# Shell-correction energy from the oscillating level density

## 1. Premises and conventions

**(P1) Independent fermions.** $N$ fermions occupy the levels $E_n$ of a fixed one-particle Hamiltonian whose spectrum is discrete and bounded below. The level density $g(E)=\sum_n\delta(E-E_n)$ counts every state, spin included. At temperature $T$ the occupations follow the Fermi–Dirac distribution, and "fixed $N$" means that the chemical potential $\mu$ is adjusted to keep the mean particle number equal to $N$.

**(P2) Trace formula.** The density is the sum of a smooth part $\tilde g$, positive near the Fermi energy, and an oscillating part:

$$g=\tilde g+\sum_\alpha\delta g_\alpha,\qquad \delta g_\alpha(E)=A_\alpha(E)\cos\Phi_\alpha(E),\qquad \Phi_\alpha=\frac{S_\alpha(E)}{\hbar}-\varphi_\alpha. \tag{1}$$

The index $\alpha$ runs over the classical periodic orbits, or continuous families of them, each repetition being counted separately. $S_\alpha$ is the action, $\varphi_\alpha$ is a constant phase, and $\tau_\alpha=dS_\alpha/dE$ is the full period, repetitions included. The sum $\delta g=\sum_\alpha\delta g_\alpha$ is taken to be integrable term by term. Every quantity linear in $g$ splits in the same way, and all non-oscillating terms, including constants of integration, are assigned to its smooth part.

**(P3) Slow variation.** Near the Fermi energy, $A_\alpha$ and $\tau_\alpha$ vary on a scale $E_s$ that does not exceed the distance to the bottom of the spectrum. With $b$ standing for either a smoothing width $\gamma$ or $k_BT$, the orbits retained satisfy

$$\frac{\hbar}{\tau_\alpha E_s}\ll1,\qquad \frac{b}{E_s}\ll1,\qquad \frac{b^2}{\hbar}\left|\frac{d\tau_\alpha}{dE}\right|\ll1. \tag{2}$$

**(P4) Small oscillations.** The oscillating part, after any averaging, is treated as small compared with $\tilde g$. "First order" means linear in the amplitudes $A_\alpha$.

## 2. From fixed particle number to fixed chemical potential

By (P1), the grand potential, the mean number and the free energy are

$$\Omega(\mu,T)=-k_BT\int g(E)\ln\!\left[1+e^{(\mu-E)/k_BT}\right]dE,\qquad \mathcal N=-\frac{\partial\Omega}{\partial\mu},\qquad F=\Omega+\mu N, \tag{3}$$

where $\mu$ in $F$ solves $\mathcal N(\mu)=N$. For $T\to0$ the product of $k_BT$ and the logarithm tends to $\mu-E$ for $E<\mu$ and to zero for $E>\mu$. Hence

$$\Omega_0(\mu)=\int_{-\infty}^{\mu}(E-\mu)\,g(E)\,dE,\qquad \frac{d\Omega_0}{d\mu}=-\mathcal N_0(\mu),\qquad \frac{d^2\Omega_0}{d\mu^2}=-g(\mu), \tag{4}$$

with $\mathcal N_0(\mu)$ the number of states below $\mu$. In this limit $F$ is the sum of the $N$ lowest levels, the ground-state energy. A partly filled top level is included correctly: $\mu$ lies on it, so each of its occupied states adds nothing to $\Omega_0$ and adds its energy through the term $\mu N$.

The smooth reference system has the density $\tilde g$ and the **same** $N$. Its chemical potential $\tilde\mu$ solves $\tilde{\mathcal N}(\tilde\mu)=N$; at $T=0$ it is written $\tilde E_F$. The shell correction is defined as

$$\delta F=\big[\Omega(\mu)+\mu N\big]-\big[\tilde\Omega(\tilde\mu)+\tilde\mu N\big], \tag{5}$$

and its value at $T=0$ is the shell-correction energy $\delta E$.

Add and subtract $\Omega(\tilde\mu)$ in (5), and write $\Omega(\mu)-\Omega(\tilde\mu)$ as the integral of $-\mathcal N$. With $\delta\Omega=\Omega-\tilde\Omega$ this gives the identity

$$\delta F=\delta\Omega(\tilde\mu)+\Delta,\qquad \Delta=\int_{\tilde\mu}^{\mu}\big[N-\mathcal N(\mu')\big]\,d\mu'. \tag{6}$$

Since $g\ge0$, the function $\mathcal N$ is non-decreasing. It equals $N+\delta\mathcal N(\tilde\mu)$ at $\tilde\mu$, where $\delta\mathcal N=\mathcal N-\tilde{\mathcal N}$, and reaches $N$ at $\mu$. The integrand therefore has the sign of $\mu-\tilde\mu$ and a magnitude of at most $|\delta\mathcal N(\tilde\mu)|$, so that

$$0\le\Delta\le\big|(\mu-\tilde\mu)\,\delta\mathcal N(\tilde\mu)\big|. \tag{7}$$

Thus $\delta\Omega(\tilde\mu)$ is a lower bound on $\delta F$, and the two coincide when $\delta\mathcal N(\tilde\mu)=0$. Neither statement uses (P4).

To find the order of $\Delta$, put $\tilde g_T=\partial\tilde{\mathcal N}/\partial\mu$, which becomes $\tilde g$ at $T=0$. Under (P4), to first order,

$$\mathcal N(\mu')=N+\delta\mathcal N(\tilde\mu)+\tilde g_T\,(\mu'-\tilde\mu).$$

Setting this equal to $N$ gives $\mu-\tilde\mu=-\delta\mathcal N/\tilde g_T$. The integral in (6) is then

$$\Delta\simeq\frac{(\delta\mathcal N)^2}{\tilde g_T}-\frac{(\delta\mathcal N)^2}{2\tilde g_T}=\frac{[\delta\mathcal N(\tilde\mu)]^2}{2\tilde g_T}. \tag{8}$$

The chemical potential shifts in first order, but the shift changes the free energy in second order. **To first order, $\delta F$ at fixed $N$ equals $\delta\Omega$ at the smooth chemical potential.**

## 3. The orbit sum at zero temperature

The oscillating part of the last relation in (4) is

$$\frac{d^2\,\delta\Omega_0}{d\mu^2}=-\sum_\alpha A_\alpha(\mu)\cos\Phi_\alpha(\mu). \tag{9}$$

Consider one orbit and drop its index. Let a prime denote the derivative with respect to energy, and define $s=\Phi'=\tau/\hbar$ and $B=A/s^2$. Two differentiations give

$$(B\cos\Phi)''=-A\cos\Phi-(2B's+Bs')\sin\Phi+B''\cos\Phi. \tag{10}$$

Each derivative of $B$ or $s$ brings a factor of order $1/E_s$. Relative to $A$, the second and third terms are therefore of order $\hbar/(\tau E_s)$ and $[\hbar/(\tau E_s)]^2$, and the first condition in (2) allows them to be dropped.

Hence $\sum_\alpha B_\alpha\cos\Phi_\alpha$ solves (9) to leading order. Any other solution differs from it by a linear function of $\mu$, which does not oscillate and belongs to $\tilde\Omega_0$ by (P2). With the result of Section 2,

$$\boxed{\;\delta E\simeq\sum_\alpha\left(\frac{\hbar}{\tau_\alpha}\right)^2\delta g_\alpha(\tilde E_F)\;} \tag{11}$$

The weights are positive, so an orbit that lowers the level density at the Fermi energy also lowers the total energy. They fall as $\tau_\alpha^{-2}$, so long orbits count for less in $\delta E$ than in $\delta g$.

One differentiation gives $\delta\mathcal N_0\simeq\sum_\alpha(\hbar/\tau_\alpha)A_\alpha\sin\Phi_\alpha$. For a single orbit, (8) becomes $\Delta\simeq(\hbar/\tau)^2A^2\sin^2\Phi/(2\tilde g)$. This is at most $A/(2\tilde g)$ times the amplitude of the first-order term, which identifies $A/\tilde g$ as the expansion parameter in (P4).

## 4. Averaging an oscillating term

Let $K(\varepsilon)$ be an even kernel of unit area and width $b$, and average a term $B\cos\Phi$ with it. Over the width of the kernel, the second condition in (2) allows $B$ to be held constant. The third allows the quadratic term $\tau'\varepsilon^2/(2\hbar)$ of the phase to be dropped, leaving $\Phi(\mu+\varepsilon)\simeq\Phi(\mu)+s\varepsilon$. In

$$\cos(\Phi+s\varepsilon)=\cos\Phi\,\cos s\varepsilon-\sin\Phi\,\sin s\varepsilon$$

the second term is odd in $\varepsilon$ and integrates to zero. Therefore

$$\int K(\varepsilon)\,[B\cos\Phi](\mu+\varepsilon)\,d\varepsilon\simeq D(s)\,[B\cos\Phi](\mu),\qquad D(s)=\int K(\varepsilon)\cos s\varepsilon\,d\varepsilon. \tag{12}$$

Each orbit keeps its phase and is multiplied by the Fourier transform of the kernel at $s=\tau_\alpha/\hbar$. Averaging commutes with differentiation in $\mu$, so by (4) averaging $g$ amounts to averaging $\Omega_0$ with the same kernel.

## 5. Gaussian smoothing

The width $\gamma$ is defined by the kernel

$$K_\gamma(\varepsilon)=\frac{1}{\gamma\sqrt\pi}\,e^{-\varepsilon^2/\gamma^2},$$

whose standard deviation is $\gamma/\sqrt2$. Both parts of $g$ are smoothed with it, and $\tilde\mu$ refers to the smoothed $\tilde g$. Differentiate $D$ under the integral, use $\varepsilon K_\gamma=-\tfrac12\gamma^2K_\gamma'$, and integrate by parts:

$$\frac{dD_\gamma}{ds}=-\int\varepsilon K_\gamma\sin s\varepsilon\,d\varepsilon=\frac{\gamma^2}{2}\int K_\gamma'\sin s\varepsilon\,d\varepsilon=-\frac{\gamma^2s}{2}\,D_\gamma.$$

Unit area means $D_\gamma(0)=1$, so the solution is $e^{-\gamma^2s^2/4}$, that is,

$$D_\gamma=\exp\!\left[-\left(\frac{\gamma\tau_\alpha}{2\hbar}\right)^2\right]. \tag{13}$$

## 6. Temperature

**Temperature acts as an average.** The grand potential satisfies

$$\Omega(\mu,T)=\int K_T(\varepsilon)\,\Omega_0(\mu+\varepsilon)\,d\varepsilon,\qquad K_T(\varepsilon)=\frac{1}{4k_BT\cosh^2(\varepsilon/2k_BT)}. \tag{14}$$

Both sides are linear in $g$, so it suffices to prove this for a single level $E_n$. Differentiating the logarithm in (3) twice with respect to $\mu$ gives $-K_T(\mu-E_n)$ on the left. On the right, $\Omega_0''=-\delta(\mu-E_n)$ gives the same function. Both sides vanish together with their first derivatives as $\mu\to-\infty$, so they are equal. The kernel $K_T$ is even, and it has unit area because it is minus the derivative of the Fermi function.

**Fourier transform.** With $u=\varepsilon/(2k_BT)$ and $q=2k_BTs$,

$$D_T=\int_{-\infty}^{\infty}\frac{e^{iqu}}{2\cosh^2u}\,du.$$

Integrate around the rectangle formed by the real axis and the line $\operatorname{Im}u=\pi$. The vertical sides contribute nothing as they recede to infinity. Since $\cosh^2(u+i\pi)=\cosh^2u$, the upper side contributes $-e^{-\pi q}D_T$.

The contour encloses one double pole, at $u_0=i\pi/2$, where $\cosh^2u=-(u-u_0)^2+O\big((u-u_0)^4\big)$. The residue is $-\tfrac12iq\,e^{-\pi q/2}$, and the residue theorem gives

$$(1-e^{-\pi q})\,D_T=\pi q\,e^{-\pi q/2}.$$

With $x=\pi q/2$ this becomes

$$D_T=\frac{x_\alpha}{\sinh x_\alpha},\qquad x_\alpha=\frac{\pi k_BT\,\tau_\alpha}{\hbar}. \tag{15}$$

For small $x$, $D_T\simeq1-x^2/6$. Comparison with the expansion of $\cos s\varepsilon$ in (12) shows that the second moment of $K_T$ is $\pi^2(k_BT)^2/3$. For large $x$, $D_T\simeq2xe^{-x}$, so orbits with periods beyond $\hbar/(\pi k_BT)$ are suppressed exponentially.

## 7. Result

Two successive averages form a single average whose Fourier transform is the product of the two transforms. Under (P1)–(P4), equations (6), (11), (13) and (15) therefore combine to

$$\boxed{\;\delta F(N,T)\simeq\sum_\alpha\left(\frac{\hbar}{\tau_\alpha}\right)^2\exp\!\left[-\left(\frac{\gamma\tau_\alpha}{2\hbar}\right)^2\right]\frac{x_\alpha}{\sinh x_\alpha}\;\delta g_\alpha(\tilde\mu)\;} \tag{16}$$

This reduces to (11) for $\gamma\to0$ and $T\to0$.

The factor $x/\sinh x$ belongs to the **free** energy. The internal energy is $U=F-T\,\partial F/\partial T$. If the temperature dependence of $\tilde\mu$ is left out, then $T\,\partial/\partial T=x\,d/dx$ in each term, and the thermal factor in $\delta U$ is $D_T-x\,dD_T/dx=x^2\cosh x/\sinh^2x$.

## 8. Numerical illustration: model sodium clusters at 400 K

**Model.** A cluster of $N$ sodium atoms is represented by $N$ independent electrons of mass $m_e$ in a hard-walled sphere of radius $R$. For each $N$, the radius is chosen so that the smooth chemical potential has the assumed value $\tilde\mu$ = 3 eV, and it is then held fixed. The shape and the mass are also assumptions, so all numbers below belong to the model. We take $\gamma=0$ and $T$ = 400 K, for which $k_BT$ = 34.5 meV.

Define $E_0=\hbar^2/(2m_eR^2)$ and $z=\sqrt{E/E_0}$. The levels are $E_0z_{nl}^2$, where $z_{nl}$ is the $n$th positive zero of the spherical Bessel function $j_l$, and their degeneracy is $2(2l+1)$.

**Smooth part.** Weyl's expansion for a sphere with a Dirichlet wall, for $z\gg1$ and taken through its constant term, gives with spin

$$\tilde{\mathcal N}_0=\frac{4z^3}{9\pi}-\frac{z^2}{2}+\frac{4z}{3\pi}-\frac1{24},\qquad \tilde g=\frac{d\tilde{\mathcal N}_0}{dE}. \tag{17}$$

Expanding (14) to second order in $\varepsilon$ and inserting the second moment of $K_T$ gives

$$\tilde\Omega(\mu,T)=-\int_0^\mu\tilde{\mathcal N}_0\,dE-\frac{\pi^2}{6}(k_BT)^2\,\tilde g(\mu). \tag{18}$$

The condition $-\partial\tilde\Omega/\partial\mu=N$ at $\mu=\tilde\mu$ fixes $z=\sqrt{\tilde\mu/E_0}$, and hence $R$.

**Orbits.** A periodic orbit with $v$ reflections and $w\ge1$ turns about the centre, $v\ge2w$, has length $\ell R$, where $\ell=2v\sin\theta$ and $\theta=\pi w/v$. Its action is $S=\hbar\ell z$, so its period is $\tau=\hbar\ell z/(2E)$. The Balian–Bloch trace formula for the sphere, to leading order for $z\gg1$ and with spin included, is

$$\delta g_{vw}=\frac{a_{vw}}{E_0}\cos(\ell z-\varphi_{vw}). \tag{19}$$

For the polygons, $v>2w$,

$$a_{vw}=2\sin2\theta\,\sqrt{\frac{z\sin\theta}{\pi v}},\qquad \varphi_{vw}=\frac{3\pi v}{2}+\pi w-\frac\pi4.$$

For the diameter and its repetitions, $v=2w$, the values are $a_{vw}=1/(\pi w)$ and $\varphi_{vw}=-\pi/2$. Since $(\hbar/\tau)^2/E_0=4\tilde\mu/\ell^2$ at $E=\tilde\mu$, equation (16) becomes

$$\delta F\simeq4\tilde\mu\sum_{v,w}\frac{a_{vw}}{\ell^2}\,\frac{x}{\sinh x}\,\cos(\ell z-\varphi_{vw}),\qquad x=\frac{\pi\ell z\,k_BT}{2\tilde\mu}. \tag{20}$$

We retain $w\le4$ and $v\le24$, so that $4\le\ell<8\pi$. For $N$ from 20 to 300 and $E_s=\tilde\mu$, the three parameters in (2) are at most 0.077, 0.011 and 0.012.

**One term in full.** For $N$ = 92 we find $z$ = 9.886 and $R$ = 1.11 nm. The triangle, $(v,w)=(3,1)$, has $\ell=3\sqrt3$, $\tau$ = 5.64 fs and $\hbar/\tau$ = 0.117 eV. Its term in the level density is $\delta g_{3,1}$ = −51.1 eV⁻¹. With $x$ = 0.927 and $x/\sinh x$ = 0.870, it contributes −0.606 eV to $\delta F$. The square adds −0.468 eV, the diameter adds −0.211 eV, and all the retained orbits together give −1.05 eV.

The amplitude of the triangle term is 1.02 times $\tilde g$. Premise (P4) is therefore not assured, and the remainder $\Delta$ has to be evaluated.

**Comparison with the levels.** The last two columns below follow from (3), (5) and (18), using all levels with $z_{nl}<16$ and no orbit sum. The thermal factor shown is that of the triangle.

| $N$ | $z$ | $x/\sinh x$ | Orbit sum (20), eV | $\delta\Omega(\tilde\mu)$ from levels, eV | $\delta F$ from levels, eV |
|---|---|---|---|---|---|
| 20 | 6.46 | 0.941 | -0.46 | -0.47 | -0.47 |
| 58 | 8.66 | 0.898 | -0.74 | -0.74 | -0.74 |
| 92 | 9.89 | 0.870 | -1.05 | -1.03 | -1.03 |
| 120 | 10.68 | 0.850 | 0.33 | 0.46 | 0.99 |
| 138 | 11.13 | 0.839 | -0.95 | -0.96 | -0.96 |
| 300 | 14.05 | 0.760 | 0.79 | 0.91 | 0.98 |

The largest difference between the orbit sum and $\delta\Omega(\tilde\mu)$ in the table is 0.14 eV. The thermal damping grows with size because $x$ is proportional to $z$, which grows as $N^{1/3}$ at leading order in (17).

For $N$ = 120 and 300 the top level is partly filled and the shell correction is positive. Here $\delta\mathcal N(\tilde\mu)$ is 10.4 and 6.2, and $\Delta$ is 0.52 eV and 0.067 eV, positive as (7) requires. At $N$ = 120 the remainder exceeds half of the first-order term.

For $N$ = 20, 58, 92 and 138, the value $\tilde\mu$ lies in the gap above a closed shell. There $|\delta\mathcal N(\tilde\mu)|$ is at most 0.16 and $\Delta$ is at most 3.5 meV. At these four sizes the first-order term $\delta\Omega(\tilde\mu)$ thus gives the shell correction at fixed $N$ to that accuracy, and the model cluster lies below the smooth free energy.

The plot below shows the orbit sum (20) and $\delta\Omega(\tilde\mu)$ from the levels as functions of $z$, which is proportional to the radius, at $T$ = 400 K and $\tilde\mu$ = 3 eV, with the six tabulated values of $\delta F$ as points. The orbit sum follows the oscillation of $\delta\Omega(\tilde\mu)$, and the four closed shells lie near its minima. The height of a point above the curve from the levels is the remainder $\Delta$, which among these six sizes is large only for $N$ = 120, at $z$ = 10.68.

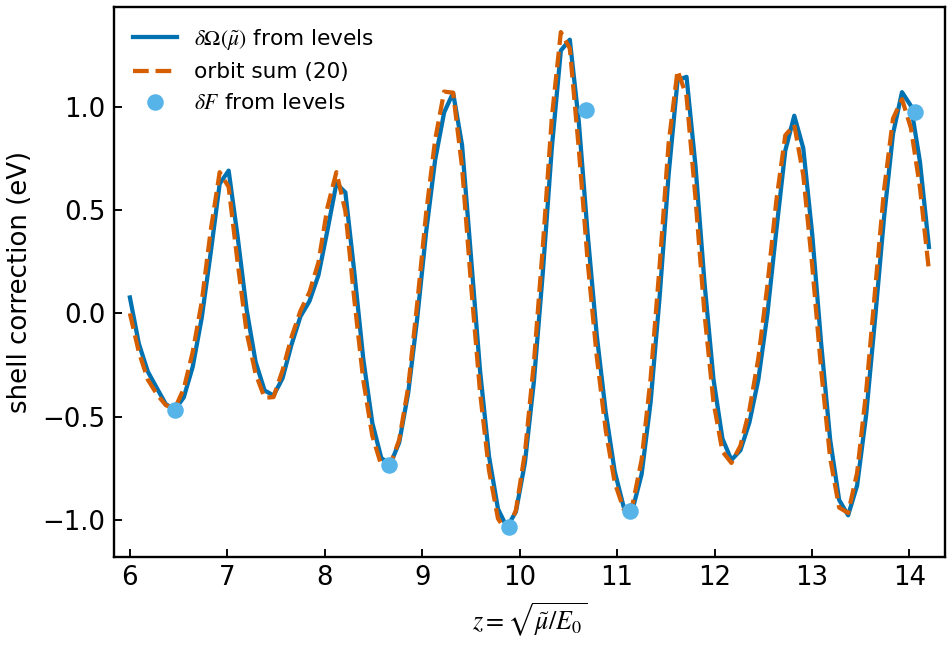

